\section*{Current conservation in the self-consistent Born approximation}

\subsection*{1. Premises and conventions}

An electron device, for instance a discretised nanowire channel, is a chain of sites $i$. Each site has a block of orbitals, and $\mathrm{Tr}$ runs over the orbitals of one site. The Hamiltonian $H$ is Hermitian and couples neighbouring sites. The state is steady, and all currents are per spin. Energies are in the argument $E$; $h$ is Planck's constant. The Green functions obey
\begin{equation}
G^R=(E-H-\Sigma^R)^{-1},\qquad G^A=(G^R)^\dagger,\qquad G^{\lessgtr}=G^R\,\Sigma^{\lessgtr}G^A ,
\end{equation}
with $\Sigma^A=(\Sigma^R)^\dagger$ and
\begin{equation}
\Sigma^R-\Sigma^A=\Sigma^>-\Sigma^< .
\end{equation}
The density matrix is
\begin{equation}
\langle c_j^\dagger c_i\rangle=-i\int\frac{dE}{2\pi}\,G^<_{ij}(E).
\end{equation}
All self-energies are local, that is, block-diagonal in the sites. Contacts act on the end sites. Phonons act on every site: each site has its own independent mode of energy $\Omega$ with fixed occupation $N$, coupled through an energy-independent Hermitian matrix $M$. The Born self-energies of site $i$ are
\begin{align}
\Sigma^<_{\rm ph}(E)&=N\,MG^<(E-\Omega)M+(N+1)\,MG^<(E+\Omega)M,\\
\Sigma^>_{\rm ph}(E)&=N\,MG^>(E+\Omega)M+(N+1)\,MG^>(E-\Omega)M,
\end{align}
where $G^{\lessgtr}$ is the diagonal block of site $i$. Self-consistency means that these $G^{\lessgtr}$ are the ones that solve the transport equations with these self-energies.

\subsection*{2. Particle balance of one site}

Multiply $G^<=G^R\Sigma^<G^A$ by $(G^R)^{-1}$ from the left, or by $(G^A)^{-1}$ from the right:
\begin{align}
(E-H)G^<&=\Sigma^RG^<+\Sigma^<G^A,\\
G^<(E-H)&=G^<\Sigma^A+G^R\Sigma^< .
\end{align}
Subtract the first line from the second, take the diagonal block and trace it. Locality and the cyclic trace give
\begin{equation}
\mathrm{Tr}\,[H,G^<]_{ii}=\mathrm{Tr}\big[\Sigma^<(G^R-G^A)-(\Sigma^R-\Sigma^A)G^<\big]_{ii}.
\end{equation}
The identity $G^R-G^A=G^R(\Sigma^R-\Sigma^A)G^A=G^>-G^<$ turns this into
\begin{equation}
\mathrm{Tr}\,[H,G^<]_{ii}=\mathrm{Tr}\big[\Sigma^<G^>-\Sigma^>G^<\big]_{ii}.
\end{equation}
A Hermitian local part of $\Sigma^R$ has dropped out.

The Heisenberg equation for the particle number of site $i$ gives the particle current from $j$ to $i$,
\begin{equation}
J_{j\to i}=\frac1h\int dE\;\mathrm{Tr}\big[G^<_{ij}H_{ji}-H_{ij}G^<_{ji}\big].
\end{equation}
Its sum over $j$ is $-h^{-1}\int dE\,\mathrm{Tr}[H,G^<]_{ii}$. At a site without contacts, therefore,
\begin{equation}
J_{i\to i+1}-J_{i-1\to i}=R_i,\qquad
R_i=\frac1h\int dE\;\mathrm{Tr}\big[\Sigma^<_{\rm ph}G^>-\Sigma^>_{\rm ph}G^<\big]_{ii}.
\end{equation}
$R_i$ is a particle source. At an end site the contact current replaces the missing bond current; the inflow from contact $C$ is $h^{-1}\int dE\,\mathrm{Tr}[\Sigma_C^<G^>-\Sigma_C^>G^<]$.

\subsection*{3. The source vanishes}

Insert the Born self-energies into $R_i$. Let the integral of each of the four products converge, so that $E$ may be shifted in each one separately:
\begin{align}
hR_i=\int dE\,\Big\{&N\,\mathrm{Tr}\big[MG^<(E)MG^>(E+\Omega)-MG^>(E+\Omega)MG^<(E)\big]\nonumber\\
+&(N+1)\,\mathrm{Tr}\big[MG^<(E+\Omega)MG^>(E)-MG^>(E)MG^<(E+\Omega)\big]\Big\}.
\end{align}
Both brackets vanish by the cyclic trace. Hence
\begin{equation}
R_i=0\ \text{at every site},\qquad J_{i-1\to i}=J_{i\to i+1}.
\end{equation}
The total current is uniform along the chain.

Now let the self-energies come from a preceding iterate $\tilde G^{\lessgtr}$, with $\Sigma^R$ from the same iterate. Section 2 still holds, but
\begin{align}
hR_i=\int dE\,\Big\{&N\,\mathrm{Tr}\big[M\tilde G^<(E)MG^>(E+\Omega)-M\tilde G^>(E+\Omega)MG^<(E)\big]\nonumber\\
+&(N+1)\,\mathrm{Tr}\big[M\tilde G^<(E+\Omega)MG^>(E)-M\tilde G^>(E)MG^<(E+\Omega)\big]\Big\}.
\end{align}
The two terms of a bracket now contain different functions, and the cyclic trace no longer cancels them.

\subsection*{4. One site, two energies}

The model has one site with one orbital at energy $\varepsilon$, and two energies $E_b$ and $E_a=E_b-\Omega$. Its premises are:
\begin{itemize}
\item The source couples at $E_b$, with broadening $\gamma_S$ and occupation 1.
\item The drain couples at $E_a$, with broadening $\gamma_D$ and occupation 0.
\item Each energy stands for a window of width $\Delta E$ in which all functions are constant, so $\int dE\to\Delta E\sum_k$.
\item Phonon transitions that leave the pair $(E_a,E_b)$ are deleted from $\Sigma^<$ and $\Sigma^>$ alike. The pairs of terms in Section 3 stay complete.
\item The real part of $\Sigma^R$ is zero.
\end{itemize}
An electron can thus pass from source to drain by giving energy $\Omega$ to the phonons.

Write $n_k=-iG^<(E_k)$ and $p_k=iG^>(E_k)$ for the filled and empty spectral weight, $D=M^2$ and $s=D(N+1)$. With
\begin{equation}
g_k=|G^R(E_k)|^2=\frac{1}{(E_k-\varepsilon)^2+\Gamma_k^2/4}
\end{equation}
the transport equations read
\begin{align}
n_b&=g_b(\gamma_S+DN\,n_a), & p_b&=g_b\,s\,p_a,\\
n_a&=g_a\,s\,n_b, & p_a&=g_a(\gamma_D+DN\,p_b),
\end{align}
and the total broadenings are
\begin{equation}
\Gamma_b=\gamma_S+DN\,n_a+s\,p_a,\qquad \Gamma_a=\gamma_D+s\,n_b+DN\,p_b .
\end{equation}
For given $g_k$ the first four equations are linear. With $q=D^2N(N+1)g_ag_b<1$,
\begin{equation}
n_b=\frac{g_b\gamma_S}{1-q},\quad p_a=\frac{g_a\gamma_D}{1-q},\quad
n_a=\frac{s\,g_ag_b\gamma_S}{1-q},\quad p_b=\frac{s\,g_ag_b\gamma_D}{1-q}.
\end{equation}
The inflow from the source is $J_S=(\Delta E/h)\gamma_Sp_b$, and the outflow to the drain is $J_D=(\Delta E/h)\gamma_Dn_a$. Both equal
\begin{equation}
J=\frac{\Delta E}{h}\,\frac{D(N+1)\,g_ag_b\,\gamma_S\gamma_D}{1-q}.
\end{equation}

It remains to satisfy the nonlinear equations for $\Gamma_k$. Insert the solution:
\begin{equation}
(1-q)\Gamma_b=\gamma_S+s\,g_a\gamma_D,\qquad (1-q)\Gamma_a=\gamma_D+s\,g_b\gamma_S .
\end{equation}
These are linear in the contact broadenings. Choose $\Gamma_a$, $\Gamma_b$ and $D$ first; then
\begin{equation}
\gamma_S=(1-q)\frac{\Gamma_b-s\,g_a\Gamma_a}{1-s^2g_ag_b},\qquad
\gamma_D=(1-q)\frac{\Gamma_a-s\,g_b\Gamma_b}{1-s^2g_ag_b}.
\end{equation}
Every choice that gives positive $\gamma_S$, $\gamma_D$ and $1-q$ is a self-consistent Born solution of the model in closed form.

\subsection*{5. Numbers}

The phonon energy follows from the transverse-optical wavenumber of bulk silicon, 517 cm$^{-1}$ (compiled value, Ioffe Institute). It is $\Omega=$ 64.1 meV. A phonon bath at 300 K has $N=1/(e^{\Omega/k_BT}-1)=$ 0.0914.

The other parameters are assumed: coupling $M=$ 14 meV, total broadenings $\Gamma_b=$ 20 meV and $\Gamma_a=$ 60 meV, window $\Delta E=$ 1 meV, and a level aligned with the source window, $\varepsilon=E_b$. The currents below are therefore those of the model, not of a measured wire. The closed form gives

\begin{center}
\begin{tabular}{ll}
$\gamma_S$ & 19.0 meV\\
$\gamma_D$ & 18.8 meV\\
$q$ & 0.00766\\
$eJ$ & 5.97 nA
\end{tabular}
\end{center}

Here $eJ$ is the magnitude of the charge current per spin. The phonon terms at the two energies, each taken as $\Sigma^<_{\rm ph}G^>-\Sigma^>_{\rm ph}G^<$ times $\Delta E/h$, are
\begin{equation}
r_b=\frac{\Delta E}{h}\,(DN\,n_ap_b-s\,p_an_b)=-J,\qquad
r_a=\frac{\Delta E}{h}\,(s\,n_bp_a-DN\,p_bn_a)=+J .
\end{equation}
Neither is zero; their sum is. Scattering removes electrons at $E_b$ and returns them at $E_a$. The phonons receive the power $\Omega J=$ 0.383 nW.

\subsection*{6. The same model with lagged self-energies}

Keep $\gamma_S$, $\gamma_D$ and $D$, and start without phonon scattering:
\begin{equation}
n_b^{(0)}=g_b^{(0)}\gamma_S,\qquad p_a^{(0)}=g_a^{(0)}\gamma_D,\qquad n_a^{(0)}=p_b^{(0)}=0,
\end{equation}
where $g_b^{(0)}$ and $g_a^{(0)}$ contain $\Gamma_b=\gamma_S$ and $\Gamma_a=\gamma_D$. Iterate $m$ takes all phonon self-energies, including those in $\Gamma_k$, from iterate $m-1$. For $m=1$,
\begin{align}
J_S^{(1)}&=\frac{\Delta E}{h}\,s\,\gamma_S\gamma_D\,g_b^{(1)}g_a^{(0)},\\
J_D^{(1)}&=\frac{\Delta E}{h}\,s\,\gamma_S\gamma_D\,g_a^{(1)}g_b^{(0)},
\end{align}
and the particle source of the site is
\begin{equation}
R^{(1)}=J_D^{(1)}-J_S^{(1)}=\frac{\Delta E}{h}\,s\,\gamma_S\gamma_D\big(g_a^{(1)}g_b^{(0)}-g_b^{(1)}g_a^{(0)}\big).
\end{equation}
Old and new functions stand in crossed positions, as in the general formula of Section 3. The first three iterates give

\begin{center}
\begin{tabular}{lccc}
iterate & $eJ_S$ (nA) & $eJ_D$ (nA) & $(J_D-J_S)/J$ (\%)\\
\hline
1 & 7.068 & 6.387 & −11.4\\
2 & 5.799 & 5.933 & 2.25\\
3 & 5.988 & 5.979 & −0.153\\
self-consistent & 5.970 & 5.970 & 0
\end{tabular}
\end{center}

The magnitude of the mismatch falls from each listed iterate to the next. If the iteration converges, the mismatch tends to zero, because $R$ is then a finite sum of continuous terms and vanishes at the fixed point.

The first iterate, which takes its phonon self-energies from the solution without scattering, is plotted here as the source and drain currents against the coupling $M$. The contact broadenings stay at $\gamma_S=$ 19.0 meV and $\gamma_D=$ 18.8 meV, and $\Omega$, $N$, $\Delta E$ and $\varepsilon=E_b$ are those of Section 5. The two currents nearly coincide at weak coupling and separate as $M$ grows, with more current entering from the source than leaving to the drain.

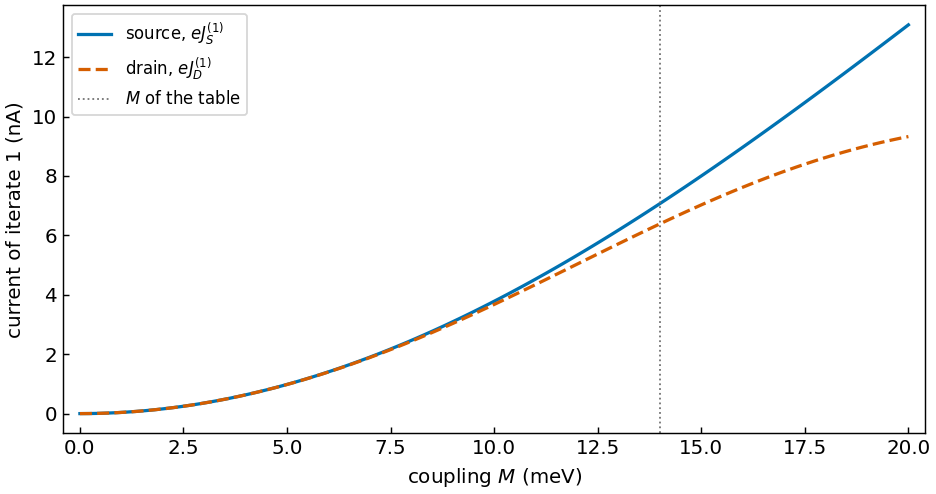

\subsection*{7. Comparison with the general statement}

\begin{enumerate}
\item \textbf{Integral, not integrand.} The theorem sets the energy integral of $\mathrm{Tr}[\Sigma^<_{\rm ph}G^>-\Sigma^>_{\rm ph}G^<]$ to zero. In the model the two contributions are $-J$ and $+J$. The current is uniform after summation over energy, while its spectrum moves from $E_b$ at the source to $E_a$ at the drain.

\item \textbf{What the balance needs.} The equality $J_S=J_D$ used the linear equations for $n_k$ and $p_k$, not the equation for $g_k$. A real self-energy $\Lambda_k$ that replaces $E_k-\varepsilon$ by $E_k-\varepsilon-\Lambda_k$ enters the linear equations through $g_k$ alone, so the equality holds with it as well. This is the model's form of the cancellation of the Hermitian part in Section 2.

\item \textbf{Why lagging breaks it generally, not in every case.} Let $\gamma_S=\gamma_D$ and $|E_b-\varepsilon|=|E_a-\varepsilon|$. Then $g_a^{(0)}=g_b^{(0)}$ and $g_a^{(1)}=g_b^{(1)}$, so $R^{(1)}=0$ by symmetry.

\item \textbf{Uniform current does not prove convergence.} In that symmetric case $n_a$ has risen from zero to $n_a^{(1)}>0$. For $N>0$ the next in-scattering term at $E_b$, $DN\,n_a^{(1)}$, differs from the present one, which is zero. The current balances although the self-energies have not converged. $R_i=0$ at every site is necessary for self-consistency, not sufficient.
\end{enumerate}